# Appendix: Aluminium electrode potential against chloroaluminate composition

## Result and conventions

A melt contains $r$ moles of AlCl$_3$ per mole of butylpyridinium chloride, written RCl. For an ideal acidic melt with $1<r<2$, the potential of an aluminium electrode against a fixed reference is

$$E=E_0+\frac{RT}{3F}\left[4\ln(r-1)-7\ln(2-r)\right].$$

The symbols $R$, $T$ and $F$ denote the gas constant, the absolute temperature and the Faraday constant; the upright R in R$^+$ denotes the butylpyridinium cation. Fractions $x_7$ of Al$_2$Cl$_7^-$ and $x_4$ of AlCl$_4^-$ are counted over the anions alone.

The reference is an aluminium electrode in a second melt of the same salts at a fixed ratio $r_0$, also between 1 and 2. Primes mark its quantities. A membrane that passes R$^+$ and no other species joins the two melts. Both melts have the same temperature and pressure, and both electrodes are the same pure solid metal. $E$ is the electric potential of the test electrode minus that of the reference electrode at zero current.

## Composition of the melt

Two reactions are taken to run to completion:

$$\mathrm{RCl+AlCl_3\rightarrow R^++AlCl_4^-},\qquad \mathrm{AlCl_4^-+AlCl_3\rightarrow Al_2Cl_7^-}.$$

No other aluminium or chloride species is retained. Per mole of RCl there is one mole of R$^+$, so charge neutrality requires one mole of anions. The charge and aluminium balances are

$$x_7+x_4=1,\qquad 2x_7+x_4=r.$$

Subtracting the first from the second gives

$$x_7=r-1,\qquad x_4=2-r.$$

The chloride balance is then satisfied as well, since $7x_7+4x_4=3r+1$. Both fractions are positive for $1<r<2$.

## First derivation: equilibrium of ions and electrons

### Electrode reaction

Let $p$ ions of Al$_2$Cl$_7^-$ and $n$ electrons form one aluminium atom and $s$ ions of AlCl$_4^-$. Conservation of aluminium, chlorine and charge gives

$$2p-s=1,\qquad 7p-4s=0,\qquad p+n=s.$$

The solution is $p=4$, $s=7$, $n=3$, so that

$$4\,\mathrm{Al_2Cl_7^-}+3e^-\rightleftharpoons \mathrm{Al}+7\,\mathrm{AlCl_4^-}.$$

### Potential step between metal and melt

Let $\phi_M$ and $\phi_S$ be the inner electric potentials of the metal and the test melt. For an ideal ionic mixture, the molar electrochemical potentials of the anions are

$$\tilde\mu_i=\mu_i^\circ+RT\ln x_i-F\phi_S,\qquad i=7,4.$$

The electrons in the metal have $\tilde\mu_e=\mu_e-F\phi_M$, and the neutral metal has the constant chemical potential $\mu_{\mathrm{Al}}$. Equilibrium of the electrode reaction requires

$$4\tilde\mu_7+3\tilde\mu_e=\mu_{\mathrm{Al}}+7\tilde\mu_4.$$

Inserting the potentials, the electric terms are $-4F\phi_S-3F\phi_M$ on the left and $-7F\phi_S$ on the right. Collecting them gives

$$3F(\phi_M-\phi_S)=C+RT(4\ln x_7-7\ln x_4),$$

$$C=4\mu_7^\circ-7\mu_4^\circ+3\mu_e-\mu_{\mathrm{Al}}.$$

The constant $C$ does not depend on $r$. The reference electrode obeys the same equation, with the same $C$ and with primed potentials and fractions.

### Potential step between the melts

R$^+$ is the one cation in each melt, so its cation fraction is 1 on both sides. In the ideal ionic mixture its electrochemical potential is therefore

$$\tilde\mu_{\mathrm R}=\mu_{\mathrm R}^\circ+RT\ln 1+F\phi_S.$$

Equilibrium across the membrane equates this expression with its counterpart in the reference melt. Hence $\phi_S=\phi_S'$. Subtracting the two electrode equations now gives

$$E=\phi_M-\phi_M'=\frac{RT}{3F}\left[4\ln\frac{x_7}{x_7'}-7\ln\frac{x_4}{x_4'}\right].$$

With the fractions expressed through $r$ and $r_0$, this is the stated result with

$$E_0=-\frac{RT}{3F}\left[4\ln(r_0-1)-7\ln(2-r_0)\right].$$

Replacing the reference half-cell by another one of fixed composition, joined through the same membrane, changes $E_0$ and leaves the two logarithms in $r$ unchanged.

## Second derivation: counting arrangements in a reversible cell

### Inventory of the transfer

This route treats the whole cell and uses neither an electrode half-reaction nor the potential of a single ion. The test melt holds $N$ cations, $N_7$ ions of Al$_2$Cl$_7^-$ and $N_4$ ions of AlCl$_4^-$, with $N=N_7+N_4$.

Let three electrons pass through the external circuit from the reference electrode to the test electrode. Three R$^+$ ions cross the membrane into the test melt, and one aluminium atom leaves that melt to join its electrode. The test melt has gained three cations, so it must gain three anions in total. Its aluminium content has fallen by one. Therefore

$$\Delta N_7+\Delta N_4=3,\qquad 2\Delta N_7+\Delta N_4=-1,$$

which gives $\Delta N_7=-4$ and $\Delta N_4=7$. The chloride content changes by $7(-4)+4(7)=0$, as it must when no chloride crosses the membrane. The reference melt undergoes the opposite changes.

### Gibbs energy of the test compartment

Let each unit RAl$_2$Cl$_7$ contribute a Gibbs energy $g_7$ and each unit RAlCl$_4$ a Gibbs energy $g_4$, both independent of composition. The anions occupy $N$ equivalent anion positions at random. The identical cations add no arrangements of their own. With $k_B$ the Boltzmann constant,

$$G=N_7g_7+N_4g_4-k_BT\ln W,\qquad W=\frac{N!}{N_7!\,N_4!}.$$

After the transfer the number of arrangements is

$$W_+=\frac{(N+3)!}{(N_7-4)!\,(N_4+7)!}.$$

The factorials cancel down to a ratio of seven factors over seven factors:

$$\frac{W_+}{W}=\frac{(N+1)(N+2)(N+3)\;N_7(N_7-1)(N_7-2)(N_7-3)}{(N_4+1)(N_4+2)\cdots(N_4+7)}.$$

Let the melt grow at fixed composition, with $N_7=x_7N$ and $N_4=x_4N$. The integers added to or subtracted from the large numbers drop out in the limit, and

$$\frac{W_+}{W}\rightarrow\frac{N^3(x_7N)^4}{(x_4N)^7}=\frac{x_7^4}{x_4^7}.$$

The step needs no approximation for the factorials themselves. With $g_{\mathrm{Al}}$ the Gibbs energy per atom of the metal, the test compartment, electrode included, changes by

$$\Delta G_{\mathrm{test}}=g_{\mathrm{Al}}-4g_7+7g_4-k_BT\ln\frac{x_7^4}{x_4^7}.$$

### Electrical work

The reference compartment runs through the reverse change at its own composition:

$$\Delta G_{\mathrm{ref}}=-g_{\mathrm{Al}}+4g_7-7g_4+k_BT\ln\frac{x_7'^4}{x_4'^7}.$$

In the sum, every term in $g$ cancels. At constant temperature and pressure, the reversible electrical work delivered equals the decrease of the Gibbs energy. Three electrons, each of charge $-e$, reach an electrode whose potential is higher by $E$, so they deliver $3eE$ to the external circuit. Thus

$$3eE=-\Delta G_{\mathrm{test}}-\Delta G_{\mathrm{ref}}=k_BT\left[\ln\frac{x_7^4}{x_4^7}-\ln\frac{x_7'^4}{x_4'^7}\right].$$

Since $k_B/e=R/F$, division by $3e$ and insertion of $x_7=r-1$ and $x_4=2-r$ reproduce the stated result, with the same $E_0$ as in the first derivation.

## What each route assumes

**Both routes** assume complete conversion to the two anions, an R$^+$ ion that takes no part in the electrode reaction, pure aluminium in the same state at both electrodes, uniform temperature and pressure, and a membrane selective for R$^+$.

**The first route** assumes local equilibrium at each electrode and at the membrane. It takes the logarithmic dependence of the ionic chemical potentials on the ion fractions as a premise. Its constant cation term is a convention for dividing the properties of a salt between its ions. To see this, let the chemical potential $\mu_{\mathrm R}$ of the cation differ between the melts. Membrane equilibrium then gives

$$3F(\phi_S-\phi_S')=-3(\mu_{\mathrm R}-\mu_{\mathrm R}').$$

Because $-3=4-7$, adding this term to the electrode equations leaves

$$3FE=\left[4(\mu_7+\mu_{\mathrm R})-7(\mu_4+\mu_{\mathrm R})\right]-\left[4(\mu_7'+\mu_{\mathrm R}')-7(\mu_4'+\mu_{\mathrm R}')\right].$$

Here $\mu_7$ and $\mu_4$ are the chemical potentials of the anions without their electric terms. The cell voltage depends on the chemical potentials of the neutral salts RAl$_2$Cl$_7$ and RAlCl$_4$.

**The second route** assumes reversible operation of the whole cell, additive Gibbs energies $g_7$ and $g_4$, equally probable anion arrangements and melts large enough for the limit in $N$. It derives the logarithms from these premises. Adding one unit RAl$_2$Cl$_7$ multiplies $W$ by $(N+1)/(N_7+1)$, which tends to $1/x_7$. The chemical potential per unit is therefore $g_7+k_BT\ln x_7$, the form that the first route takes as given.

**A free junction** can replace the membrane under a further premise. Let the anions also carry current through a junction of continuously varying composition, with transport numbers $t_7$ and $t_4$. At zero current, the isothermal diffusion-potential equation with constant $\mu_{\mathrm R}$ reads

$$F\,d\phi=RT\left(t_7\,d\ln x_7+t_4\,d\ln x_4\right).$$

If both anions have the same mobility, then $t_7=t_ax_7$ and $t_4=t_ax_4$, where $t_a$ is their combined transport number. The bracket becomes $t_a(dx_7+dx_4)=0$. The two melts again have equal inner potentials, and the result is unchanged.

## Values at 60 °C

The following values belong to the ideal model. The reference melt is set at $r_0$ = 1.5. At 333.15 K the factor $RT/(3F)$ is 9.57 mV, and $E_0$ is −19.9 mV. The mole fraction of AlCl$_3$ in the binary mixture is $X=r/(1+r)$.

| $r$ | $X$ | $x_7$ | $x_4$ | $E$ / mV |
|---|---|---|---|---|
| 1.1 | 0.524 | 0.100 | 0.900 | −101 |
| 1.25 | 0.556 | 0.250 | 0.750 | −53.7 |
| 1.4 | 0.583 | 0.400 | 0.600 | −20.8 |
| 1.6 | 0.615 | 0.600 | 0.400 | 21.9 |
| 1.75 | 0.636 | 0.750 | 0.250 | 62.0 |
| 1.9 | 0.655 | 0.900 | 0.100 | 130 |

The ratios of factorials can also be evaluated at finite $N$, before the limit is taken. With 10⁶ anions in each melt and $r$ = 1.75, they give $E$ = 61.95 mV, against 61.95 mV from the closed formula.

### Sensitivity to composition

Differentiation gives

$$\frac{dE}{dr}=\frac{RT}{3F}\left[\frac{4}{r-1}+\frac{7}{2-r}\right]>0.$$

The potential rises with acidity throughout the interval. Both terms in the bracket are convex, so the slope has a single minimum, where $4/(r-1)^2=7/(2-r)^2$. This occurs at

$$r_m=1+\frac{2}{2+\sqrt7},\qquad \left(\frac{dE}{dr}\right)_{\min}=\frac{RT}{3F}\left(2+\sqrt7\right)^2.$$

Numerically, $r_m$ is 1.43 and the minimum slope is 207 mV per unit of $r$. An increase of $r$ by 0.01 within the interval therefore raises $E$ by at least 2.07 mV.

How does the sensitivity of the electrode potential to composition vary across the acidic range? The curve shows $E$ against $r$ for the ideal melt at 60 °C, with the reference melt held at $r_0$ = 1.5, and the vertical line marks $r_m$. The potential rises throughout, most gently at $r_m$ and ever more steeply towards either end of the range.

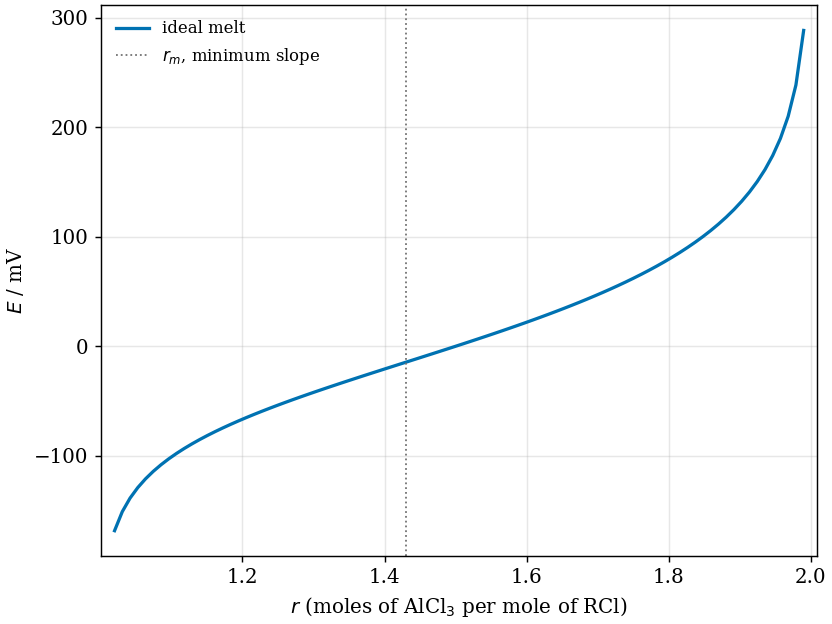

### Change during deposition

Let $\xi$ moles of aluminium be deposited from the test melt per mole of RCl initially present, while R$^+$ enters through the membrane. The inventory of the second derivation gives

$$r(\xi)=\frac{r-\xi}{1+3\xi},\qquad x_7(\xi)=\frac{r-1-4\xi}{1+3\xi}.$$

Starting from $r$ = 1.75, a deposit of $\xi$ = 0.02 lowers the ratio to 1.632. If the reference melt is held at $r_0$, the equilibrium potential after mixing falls from 62.0 mV to 29.5 mV. The Al$_2$Cl$_7^-$ inventory reaches zero at $\xi=(r-1)/4$, which is 0.188 for this melt, and the ratio is then exactly 1.